Dear colleague,

The $n$ harmonic wavenumbers that you determine for one symmetry block of a molecule impose $n$ conditions on the $n(n+1)/2$ force constants of that block. I shall construct every force field that meets these conditions, bound its diagonal constants, and solve the case of two coordinates in closed form.

\paragraph{Premises.}
I assume small harmonic vibrations about a known equilibrium geometry, with known masses. Let $S$ be the column of $n$ real, linearly independent internal symmetry coordinates that span one species, whose representation I require to be irreducible over the complex numbers, as $F_{1u}$ of $O_h$ is. For a degenerate species I let all sets of partner coordinates transform by the same orthogonal matrices, take one row, and count each degenerate frequency once. By Schur's lemma, neither the kinetic nor the harmonic potential energy then couples these coordinates to those of other species or rows. To first order $S=B\xi$, where $\xi$ holds the Cartesian displacements, to which belongs the diagonal mass matrix $M$. With overall translation and rotation removed by the Eckart conditions, the kinetic and potential energies take Wilson's form,
\begin{equation}
T=\frac{1}{2}\dot S^{T}G^{-1}\dot S,\qquad V=\frac{1}{2}S^{T}FS,\qquad G=BM^{-1}B^{T}.
\end{equation}
The matrix $G$ is known and symmetric. It is positive definite, because the rows of $B$ are independent and hence $x^{T}Gx=|M^{-1/2}B^{T}x|^{2}>0$ for every real $x\neq0$. The unknown $F$ is real and symmetric, and I impose no further condition on it.

Lagrange's equations read $\ddot S=-GFS$. A motion $S=\ell\cos(2\pi c\tilde\nu_k t)$ of wavenumber $\tilde\nu_k$, with $c$ the speed of light, therefore requires
\begin{equation}
GF\ell=\lambda_k\ell,\qquad \lambda_k=(2\pi c\tilde\nu_k)^{2}.
\label{eq:secular}
\end{equation}
I order your roots as $\lambda_1\ge\dots\ge\lambda_n>0$ and collect them in the diagonal matrix $\Lambda$. I call $F$ a solution when the eigenvalues of $GF$, with their multiplicities, are these roots.

\paragraph{The general solution.}
Being positive definite, $G$ has a unique symmetric positive definite square root $G^{1/2}$, with inverse $G^{-1/2}$. The matrix
\begin{equation}
W=G^{1/2}FG^{1/2}=G^{-1/2}(GF)\,G^{1/2}
\end{equation}
is symmetric by its first form and similar to $GF$ by its second. If $F$ is a solution, $W$ thus has the eigenvalues $\lambda_k$, and the spectral theorem gives $W=U\Lambda U^{T}$ with a real orthogonal $U$. Solving for $F$, I obtain
\begin{equation}
F=G^{-1/2}\,U\Lambda U^{T}\,G^{-1/2},\qquad U^{T}U=1.
\label{eq:general}
\end{equation}
Conversely, take any orthogonal $U$. The matrix \eqref{eq:general} is symmetric, and $GF=(G^{1/2}U)\Lambda(G^{1/2}U)^{-1}$ has the required eigenvalues. Equation \eqref{eq:general} therefore gives all the solutions and nothing else.

To see what $U$ means, define $L=G^{1/2}U$. Then
\begin{equation}
LL^{T}=G,\qquad F=(L^{-1})^{T}\Lambda L^{-1},\qquad GFL=L\Lambda.
\label{eq:L}
\end{equation}
The substitution $S=LQ$ turns the energies into $T=\frac{1}{2}\sum_k\dot Q_k^{2}$ and $V=\frac{1}{2}\sum_k\lambda_kQ_k^{2}$. So the $Q_k$ are normal coordinates, and $L_{ik}$ is the amplitude of $S_i$ in mode $k$. Any real $L$ with $LL^{T}=G$ is admissible, since $G^{-1/2}L$ is then orthogonal. Choosing $U$ amounts to choosing the forms of the modes, which your wavenumbers leave open.

The orthogonal matrices near a given $U$ are $Ue^{A}$ with $A$ antisymmetric. The independent entries of $A$ are $n(n-1)/2$ rotation angles, one for each pair of modes. Two matrices $U$ and $U'$ give the same $F$ if and only if $P=U^{T}U'$ commutes with $\Lambda$, that is,
\begin{equation}
(\lambda_j-\lambda_k)P_{jk}=0\quad\text{for all } j,k.
\end{equation}
For distinct roots $P$ must be diagonal with entries $\pm1$, which merely reverses the signs of some modes. The solutions then form a family with $n(n-1)/2$ free angles. An $m$-fold root allows $P$ to rotate its $m$ modes among themselves, and so removes $m(m-1)/2$ of these angles.

\paragraph{The bounds.}
For a real column $x$ put $y=U^{T}G^{-1/2}x$. Equation \eqref{eq:general} and the orthogonality of $U$ give
\begin{equation}
x^{T}Fx=\sum_k\lambda_ky_k^{2},\qquad x^{T}G^{-1}x=\sum_ky_k^{2}.
\end{equation}
For $x\neq0$ the ratio of these two sums is a weighted mean of the roots, and it lies between the smallest and the largest. Every solution is therefore positive definite. Choosing for $x$ the $i$th unit column $e_i$, I find
\begin{equation}
\lambda_n\,(G^{-1})_{ii}\le F_{ii}\le\lambda_1\,(G^{-1})_{ii}.
\label{eq:bounds}
\end{equation}
For each $i$ both bounds are attained. Any unit vector can be completed to an orthonormal basis, so the normalised vector $G^{-1/2}e_i$ may serve as the last column of $U$, which puts all the weight on $\lambda_n$, or as the first, which puts it on $\lambda_1$. From the wavenumbers alone you thus know each diagonal constant to within the factor $\lambda_1/\lambda_n=(\tilde\nu_1/\tilde\nu_n)^{2}$.

Reaching a bound fixes a whole column of $F$. At the lower bound $\sum_k(\lambda_k-\lambda_n)y_k^{2}=0$. No term is negative, so each vanishes, and $\Lambda y=\lambda_ny$. It follows that
\begin{equation}
Fe_i=G^{-1/2}U\Lambda y=\lambda_nG^{-1/2}Uy=\lambda_nG^{-1}e_i.
\label{eq:column}
\end{equation}

\paragraph{Two coordinates.}
Let $n=2$ and $\lambda_1>\lambda_2$, and define
\begin{equation}
\bar\lambda=\frac{\lambda_1+\lambda_2}{2},\qquad
\delta=\frac{\lambda_1-\lambda_2}{2},\qquad
D=\det G,\qquad
\sin\chi=\frac{G_{12}}{\sqrt{G_{11}G_{22}}}.
\end{equation}
Since $D>0$, I can take $|\chi|<\pi/2$, and then $\sqrt D=\sqrt{G_{11}G_{22}}\cos\chi$.

The condition $LL^{T}=G$ says that the rows of $L$ have lengths $\sqrt{G_{11}}$ and $\sqrt{G_{22}}$ and scalar product $G_{12}$. Write them as $\sqrt{G_{11}}\,(\cos\phi,-\sin\phi)$ and $\sqrt{G_{22}}\,(\sin\psi,\cos\psi)$. The scalar product demands $\sin(\psi-\phi)=\sin\chi$, and the determinant is $\sqrt{G_{11}G_{22}}\cos(\psi-\phi)$. Reversing the sign of a mode leaves $F$ unchanged, so I may take $\det L>0$, which selects $\psi=\phi+\chi$. Hence
\begin{equation}
L=\begin{pmatrix}
\sqrt{G_{11}}\cos\phi & -\sqrt{G_{11}}\sin\phi\\
\sqrt{G_{22}}\sin(\phi+\chi) & \sqrt{G_{22}}\cos(\phi+\chi)
\end{pmatrix},
\label{eq:L2}
\end{equation}
with $\det L=\sqrt D$ and
\begin{equation}
L^{-1}=\frac{1}{\sqrt D}\begin{pmatrix}
\sqrt{G_{22}}\cos(\phi+\chi) & \sqrt{G_{11}}\sin\phi\\
-\sqrt{G_{22}}\sin(\phi+\chi) & \sqrt{G_{11}}\cos\phi
\end{pmatrix}.
\end{equation}
By \eqref{eq:L}, $F_{ij}=\sum_k\lambda_k(L^{-1})_{ki}(L^{-1})_{kj}$. Inserting the entries and converting the products of sines and cosines into sums gives
\begin{equation}
\begin{aligned}
F_{11}&=\frac{G_{22}}{D}\left[\bar\lambda+\delta\cos(2\phi+2\chi)\right],\\
F_{12}&=\frac{\sqrt{G_{11}G_{22}}}{D}\left[\delta\sin(2\phi+\chi)-\bar\lambda\sin\chi\right],\\
F_{22}&=\frac{G_{11}}{D}\left[\bar\lambda-\delta\cos2\phi\right].
\end{aligned}
\label{eq:F2}
\end{equation}
These have period $\pi$, so the one free angle may be confined to $-\pi/2<\phi\le\pi/2$. Because $(G^{-1})_{11}=G_{22}/D$ and $(G^{-1})_{22}=G_{11}/D$, the diagonal constants sweep the full intervals \eqref{eq:bounds}.

To eliminate $\phi$, I rearrange the last line of \eqref{eq:F2}, and then add $G_{12}/G_{11}$ times that line to the middle one, expanding $\sin(2\phi+\chi)$:
\begin{equation}
\bar\lambda-\frac{D}{G_{11}}F_{22}=\delta\cos2\phi,\qquad
\sqrt D\left(F_{12}+\frac{G_{12}}{G_{11}}F_{22}\right)=\delta\sin2\phi.
\label{eq:circle}
\end{equation}
Squaring and adding yields
\begin{equation}
\left(\bar\lambda-\frac{D}{G_{11}}F_{22}\right)^{2}
+D\left(F_{12}+\frac{G_{12}}{G_{11}}F_{22}\right)^{2}=\delta^{2}.
\end{equation}
The left sides of \eqref{eq:circle} are an invertible affine transform of $(F_{12},F_{22})$, and they run once round a circle. The pair $(F_{12},F_{22})$ therefore runs once round an ellipse. The remaining constant follows from the trace of $GF$,
\begin{equation}
G_{11}F_{11}+2G_{12}F_{12}+G_{22}F_{22}=\lambda_1+\lambda_2.
\end{equation}
This is a plane in the space of the three constants, and the solutions form an ellipse lying in it.

The minimum of $F_{22}$ lies at $\phi=0$. By \eqref{eq:L2} this is also the one angle in the interval at which $L_{12}=0$. There \eqref{eq:F2} becomes
\begin{equation}
F_{22}=\frac{\lambda_2G_{11}}{D},\qquad
F_{12}=-\frac{\lambda_2G_{12}}{D}=-\frac{G_{12}}{G_{11}}F_{22},\qquad
F_{11}=\frac{\lambda_1}{G_{11}}+\frac{\lambda_2G_{12}^{2}}{G_{11}D},
\label{eq:min}
\end{equation}
in agreement with \eqref{eq:column}. If you assume that the lower mode contains none of $S_1$, you have thereby chosen the smallest $F_{22}$ compatible with your wavenumbers. In the same way, \eqref{eq:L2} and \eqref{eq:F2} show that the largest $F_{22}$ has $L_{11}=0$, the largest $F_{11}$ has $L_{21}=0$, and the smallest $F_{11}$ has $L_{22}=0$.

The middle line of \eqref{eq:F2} also bounds the interaction constant, both limits being attained:
\begin{equation}
\left|F_{12}+\frac{\bar\lambda G_{12}}{D}\right|\le\frac{\delta\sqrt{G_{11}G_{22}}}{D}.
\label{eq:off}
\end{equation}
Setting $F_{12}=0$, you see that a diagonal solution exists if and only if
\begin{equation}
\delta/\bar\lambda\ge|\sin\chi|.
\label{eq:diag}
\end{equation}

\paragraph{The $F_{1u}$ block of a model SF$_6$.}
I take a regular octahedron of bond length $r$, with sulfur (atom 0) at the centre, fluorines 1 to 4 in the $xy$ plane, and fluorines 5 and 6 on the positive and negative $z$ axis. Let $z_a$ be the displacement of atom $a$ along $z$. The $z$ row of $F_{1u}$ consists of the displacements that are invariant under the group $C_{4v}$ of this axis and odd under inversion. They are spanned by $z_0$, $z_5+z_6$ and $z_1+z_2+z_3+z_4$. One combination is the translation, which leaves $n=2$.

Let $\hat{\mathbf r}_a$ be the unit vector along bond $a$, and $\mathbf d_a$ the displacement of fluorine $a$ relative to the sulfur. To first order the bond stretches by $\Delta r_a=\hat{\mathbf r}_a\cdot\mathbf d_a$. Expanding the cosine of the angle between two perpendicular bonds gives $r\Delta\alpha_{ab}=-\hat{\mathbf r}_a\cdot\mathbf d_b-\hat{\mathbf r}_b\cdot\mathbf d_a$. Since the four equatorial unit vectors sum to zero, the stretching and bending coordinates, whose signs I fix as follows, are
\begin{equation}
\begin{aligned}
S_1&=\frac{\Delta r_5-\Delta r_6}{\sqrt2}=\frac{z_5+z_6-2z_0}{\sqrt2},\\
S_2&=\frac{r}{\sqrt8}\sum_{j=1}^{4}(\Delta\alpha_{j6}-\Delta\alpha_{j5})
=\frac{z_1+z_2+z_3+z_4-4z_0}{\sqrt2}.
\end{aligned}
\end{equation}
Both are lengths, so all three force constants are in N/m. The coefficients on the right are the rows of $B$. With the reciprocal masses $\mu_{\mathrm S}$ and $\mu_{\mathrm F}$, the product $BM^{-1}B^{T}$ has the entries
\begin{equation}
G_{11}=\mu_{\mathrm F}+2\mu_{\mathrm S},\qquad
G_{12}=4\mu_{\mathrm S},\qquad
G_{22}=2\mu_{\mathrm F}+8\mu_{\mathrm S},
\end{equation}
so that $D=2\mu_{\mathrm F}(\mu_{\mathrm F}+6\mu_{\mathrm S})$, independently of $r$.

The masses 31.972 amu for sulfur and 18.998 amu for fluorine give $G_{11}=0.1152$, $G_{12}=0.1251$ and $G_{22}=0.3555$, in amu$^{-1}$, and $\chi=38.2$ degrees. For the harmonic wavenumbers I assume the round values $\tilde\nu_1=950$ cm$^{-1}$ and $\tilde\nu_2=600$ cm$^{-1}$, so the constants below are those of the model. Equations \eqref{eq:secular} and \eqref{eq:F2} give four extreme fields, each of which reproduces both wavenumbers:

\begin{center}
\begin{tabular}{lccrrr}
\hline
Field & $\phi$ & Vanishing amplitude & $F_{11}$ (N/m) & $F_{12}$ (N/m) & $F_{22}$ (N/m)\\
\hline
smallest $F_{22}$ & $0$ & $L_{12}$ & $576$ & $-105$ & $96.6$\\
largest $F_{22}$ & $\pi/2$ & $L_{11}$ & $470$ & $-263$ & $242$\\
largest $F_{11}$ & $-\chi$ & $L_{21}$ & $747$ & $-263$ & $152$\\
smallest $F_{11}$ & $\pi/2-\chi$ & $L_{22}$ & $298$ & $-105$ & $186$\\
\hline
\end{tabular}
\end{center}

The first row is the field \eqref{eq:min}, in which the lower mode is a pure bend. Each diagonal constant ranges over a factor $\lambda_1/\lambda_2=2.51$. Here $\delta/\bar\lambda=0.430$ is smaller than $\sin\chi=0.618$, so condition \eqref{eq:diag} fails and no diagonal field fits the model. Whichever solution you adopt, \eqref{eq:off} places its stretch--bend constant, with my signs for $S_1$ and $S_2$, between $-312$ and $-56.1$ N/m.

The plot below follows the three constants of \eqref{eq:F2} through one period of $\phi$ for the model SF$_6$, so that every angle gives a field with the same wavenumbers, 950 and 600 cm$^{-1}$. The points mark the extremes of $F_{11}$ and $F_{22}$ listed in the table. You can see that $F_{12}$ stays below zero at every angle, which is why no diagonal field fits.

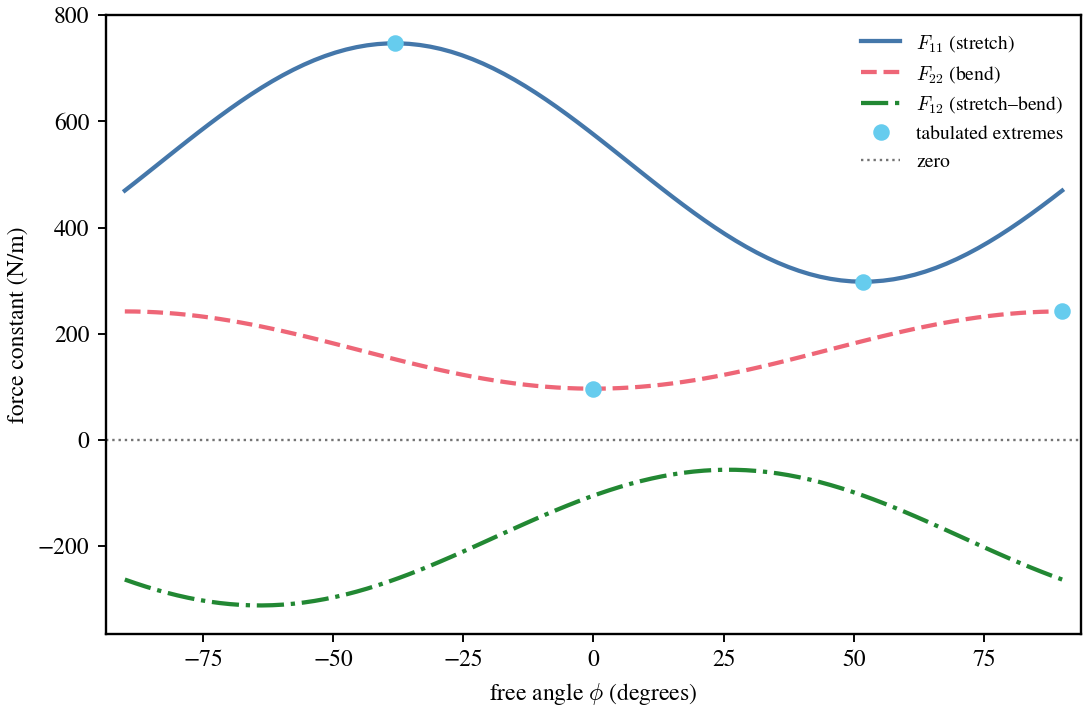

